# L1$_2$ sublattice diffusion: dropping exact stoichiometry

**Assumption examined:** the alloy A$_3$B has exactly one B atom per three A atoms. Application: a model of Ni$_3$Ga, with A = Ni and B = Ga.

## 1. Model and conventions

- Cubic cell edge $a$. The $\alpha$ sites are the face centres (three per cell), the $\beta$ sites the corners (one per cell). Perfect order: A on $\alpha$, B on $\beta$.
- An $\alpha$ site has twelve nearest neighbours: eight on $\alpha$ and four on $\beta$. Jump length: $a/\sqrt2$.
- Vacancies sit on $\alpha$. $C_V$ is the vacant fraction of $\alpha$ sites away from antisites. Vacancies are left out of the atom count.
- $p$ is the fraction of $\alpha$ sites holding B, and $q$ the fraction of $\beta$ sites holding A. Both are small.
- $w$ and $w_2$ are the exchange rates of a neighbouring vacancy with an A atom and with a B antisite. $f$ and $f_2$ are the matching correlation factors.
- $G_B>0$ means attraction between a vacancy and a neighbouring B antisite.
- $D_A$ and $D_B$ are tracer diffusivities.
- Transfers between $\alpha$ and $\beta$ are frequent enough for each atom to sample both sublattices during the diffusion time, but too rare to add displacement of their own.

## 2. The result at stoichiometry

An A atom on $\alpha$ has eight jump directions, each used at rate $C_V w$:

$$D_A=\frac{1}{6}\cdot 8\cdot\frac{a^2}{2}\,C_V w f=\frac{2}{3}a^2C_V w f .$$

For a single exchange rate $w$ on a perfectly ordered $\alpha$ sublattice, $f$ = 0.689.

A B atom moves while it is an antisite. Let $\varphi$ be the fraction of B atoms on $\alpha$. A site next to a B antisite is vacant with probability $C_V e^{G_B/kT}$, so

$$D_B=\frac{2}{3}a^2\,\varphi\,C_V e^{G_B/kT}w_2f_2 .$$

At stoichiometry there are three $\alpha$ sites per B atom, hence $\varphi=3p$. The ratio is

$$\frac{D_B}{D_A}=M\varphi,\qquad M=\frac{w_2f_2}{wf}\,e^{G_B/kT}.$$

$C_V$ cancels. The Cu$_3$Au rule, $D_B<D_A$, holds when $M\varphi<1$.

## 3. Where the assumption enters

Let the atomic fraction of B be $x_B=\tfrac14+\delta$. Counting B atoms per lattice site gives

$$\tfrac34\,p+\tfrac14(1-q)=\tfrac14+\delta\quad\Rightarrow\quad 3p-q=4\delta .$$

Stoichiometry is used twice:

1. **In the count.** In general $\varphi=3p/(1+4\delta)$. Setting $\delta=0$ gives $3p$.
2. **In the defect balance.** Setting $\delta=0$ gives $q=3p$: each B antisite is paired with an A antisite.

The second use fixes the value of $p$, and the large correction comes from there.

## 4. Antisite equilibrium

Let $g_\alpha$ and $g_\beta$ be the free energies of a B atom on $\alpha$ and an A atom on $\beta$, relative to perfect order and without mixing entropy. Take antisites as non-interacting and randomly placed on each sublattice. Off-stoichiometry is taken up by antisites. Per lattice site,

$$F=\tfrac34pg_\alpha+\tfrac14qg_\beta+kT\left[\tfrac34 s(p)+\tfrac14 s(q)\right],$$

$$s(y)=y\ln y+(1-y)\ln(1-y).$$

At fixed composition $dq=3\,dp$. Setting $dF/dp=0$ gives

$$\frac{pq}{(1-p)(1-q)}=\kappa=e^{-g/kT},\qquad g=g_\alpha+g_\beta .$$

$g$ is the free energy for exchanging one A and one B between the sublattices. For small $p$ and $q$ this becomes $pq=\kappa$.

At $\delta=0$, $q=3p$ gives

$$\varphi_0=3p_0=\sqrt{3\kappa}=\sqrt3\,e^{-g/2kT}.$$

This is the antisite formation factor in $D_B/D_A$. The half in the exponent comes from the pairing $q=3p$, so it too rests on stoichiometry.

## 5. Dropping the assumption

Insert $q=3p-4\delta$ into $pq=\kappa$:

$$3p^2-4\delta p-\kappa=0 .$$

The positive root is

$$3p=2\delta+\sqrt{4\delta^2+3\kappa}.$$

Measure the offset against the antisite population at stoichiometry:

$$u=\frac{2\delta}{\varphi_0}.$$

To leading order in small $p$, $q$ and $\delta$, the count factor $1+4\delta$ is 1. With $M$ held at its value for an isolated antisite,

$$\boxed{\frac{D_B/D_A}{(D_B/D_A)_0}=u+\sqrt{1+u^2}}$$

The subscript 0 means $\delta=0$ at the same temperature. $u$ need not be small here.

**First correction.** Expand for small $u$:

$$u+\sqrt{1+u^2}=1+u+\tfrac12u^2+\dots$$

The first correction is $+2\delta/\varphi_0$. Extra B speeds up B relative to A; missing B slows it down.

**Reading the first order.** It gives $3p=\varphi_0+2\delta$ and $q=\varphi_0-2\delta$. Half of the excess $4\delta$ appears as new B antisites, and the other half removes A antisites. The absolute change is small, but it is divided by the small number $\varphi_0$.

**Symmetry.** Since $(u+\sqrt{1+u^2})(-u+\sqrt{1+u^2})=1$, offsets $+\delta$ and $-\delta$ give reciprocal factors.

**Tolerance.** A factor $r$ is reached at $u=\tfrac12(r-1/r)$, that is

$$\delta_r=\frac{\varphi_0}{4}\left(r-\frac1r\right).$$

Doubling needs $u=\tfrac34$, so $\delta_2=\tfrac38\varphi_0$.

## 6. Effect on the temperature slope

Take $g$ independent of temperature. The occupancy contributes to the activation energy of $D_B/D_A$ the amount

$$E_{\rm occ}=-\frac{\partial\ln\varphi}{\partial(1/kT)}\bigg|_\delta=\frac g2\left(1-\frac{u}{\sqrt{1+u^2}}\right).$$

Three cases:

- $\delta=0$: $E_{\rm occ}=g/2$.
- B-rich, $u\gg1$: $\varphi\to4\delta$ and $E_{\rm occ}\to0$. The antisites are set by composition.
- B-poor, $u\ll-1$: $\varphi\to3\kappa/(4|\delta|)$ and $E_{\rm occ}\to g$. The A antisites are set by composition, and each B antisite costs the full exchange energy.

The antisite formation factor therefore carries $g/2$ at stoichiometry, and between 0 and $g$ away from it.

## 7. Size in the Ni$_3$Ga model

Temperature: 1200 K. Exchange free energy: $g$ = 1.0 eV, an assumed parameter taken as independent of temperature. The numbers below belong to this model.

- $\kappa$ = 6.31 × 10⁻⁵.
- Fraction of Ga atoms on the Ni sublattice at stoichiometry: $\varphi_0$ = 0.0138.
- Slope of the first correction: $2/\varphi_0$ = 145 per unit of atomic fraction.
- Offset that doubles $D_{\rm Ga}/D_{\rm Ni}$: $\delta_2$ = 0.516 atomic percent.

The factors below are relative to stoichiometry. The column "full count" is explained in section 8.

| $x_{\rm Ga}$ | $u$ | $1+u$ | $u+\sqrt{1+u^2}$ | full count | $E_{\rm occ}$ (eV) |
|---|---|---|---|---|---|
| 0.24 | −1.45 | −0.453 | 0.311 | 0.316 | 0.912 |
| 0.248 | −0.291 | 0.709 | 0.751 | 0.754 | 0.640 |
| 0.252 | 0.291 | 1.29 | 1.33 | 1.32 | 0.360 |
| 0.26 | 1.45 | 2.45 | 3.22 | 3.11 | 0.0881 |

Reading the table:

- At $x_{\rm Ga}$ = 0.252 the composition is off by 0.200 atomic percent. The first correction is 29.1 percent.
- At $x_{\rm Ga}$ = 0.24 the linear form gives a negative ratio of diffusivities, which is impossible. The boxed form stays positive.

**Lower temperature.** $\varphi_0$ falls on cooling, so the same offset weighs more. At 1000 K and $x_{\rm Ga}$ = 0.252, $u$ = 0.765 and the factor is 2.02, against 1.33 at 1200 K.

The ratio $D_{\rm Ga}/D_{\rm Ni}$, relative to its value at stoichiometry, is plotted against $x_{\rm Ga}$ at 1200 K and 1000 K, with $g$ = 1.0 eV and $M$ held fixed. Both curves of the boxed form pass through 1 at stoichiometry, and the colder one is steeper there. The straight line $1+u$ for 1200 K touches its curve at that point, lies below it on both sides, and turns negative on the Ga-poor side.

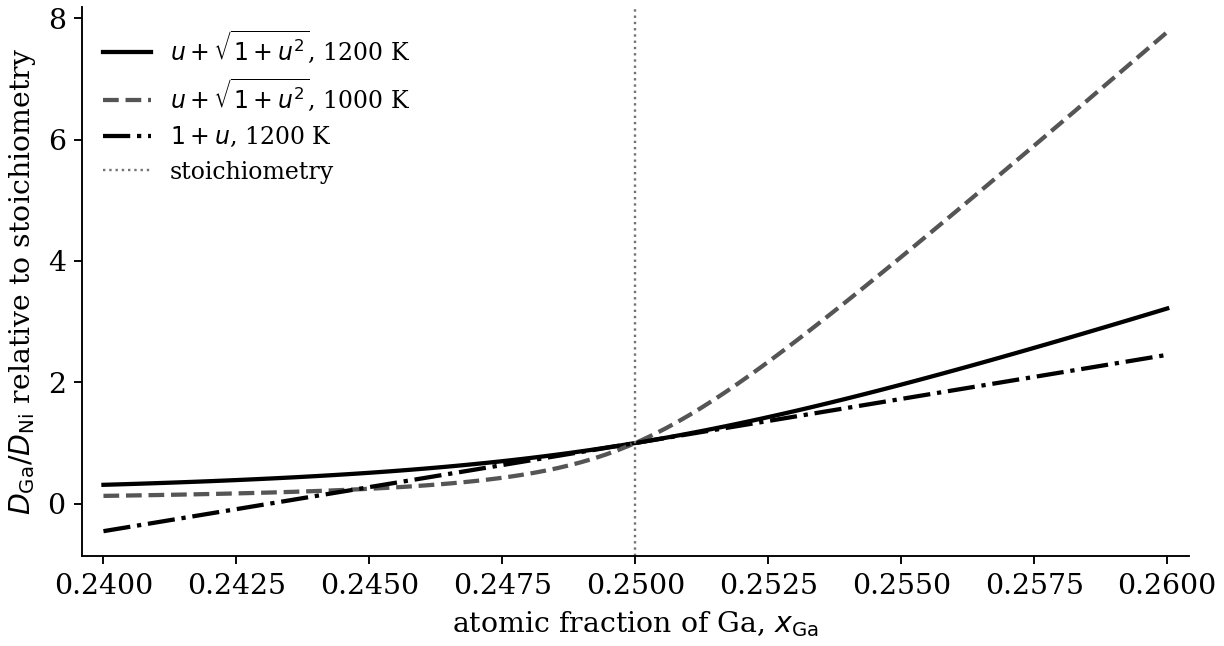

**The rule itself.** $D_{\rm Ga}<D_{\rm Ni}$ requires $M<1/\varphi$. The bound is 72.7 at stoichiometry and 22.6 at $x_{\rm Ga}$ = 0.26. Extra Ga narrows the margin of the Cu$_3$Au rule; it breaks the rule if $M$ lies between the two bounds.

## 8. Terms dropped in the counting

Now keep the factors $(1-p)(1-q)$ in the equilibrium and both atom counts. The fractions of B atoms and of A atoms on $\alpha$ are

$$\varphi_B=\frac{3p}{1+4\delta},\qquad \varphi_A=\frac{3(1-p)}{3-4\delta}.$$

$M$ is still held fixed. Both diffusivities scale with the time spent on $\alpha$, so $D_B/D_A=M\rho$ with

$$\rho=\frac{\varphi_B}{\varphi_A}=\frac{p\,(3-4\delta)}{(1-p)(1+4\delta)}.$$

Differentiate the logarithm of the equilibrium condition at $\delta=0$, where $q=3p$ and $q'=3p'-4$:

$$\frac{p'}{p(1-p)}+\frac{3p'-4}{3p(1-3p)}=0\quad\Rightarrow\quad p'=\frac23\,\frac{1-p}{1-2p}.$$

The slope of the ratio follows:

$$\frac{d\ln\rho}{d\delta}\bigg|_0=\frac{p'}{p(1-p)}-\frac{16}{3}=\frac{2}{3p}\left[\frac1{1-2p}-8p\right].$$

Here $p$ solves $3p^2=\kappa(1-p)(1-3p)$. For small $p$ the bracket tends to 1 and $3p$ to $\varphi_0$, which recovers $2/\varphi_0$.

In the model the full slope is 143, against 145 from the first correction: smaller by 1.83 percent. Across the table, the boxed form differs from the full count by at most 3.5 percent.

## 9. Summary

- Stoichiometry enters through $q=3p$, which sets $\varphi_0=\sqrt3\,e^{-g/2kT}$.
- Without it, $D_B/D_A$ is multiplied by $u+\sqrt{1+u^2}$ with $u=2\delta/\varphi_0$. The first correction is $u$.
- The composition offset must be compared with the antisite population $\varphi_0$, not with 1.
- Premises used: vacancies on $\alpha$, few and non-interacting antisites, off-stoichiometry taken up by antisites, and fixed $M$.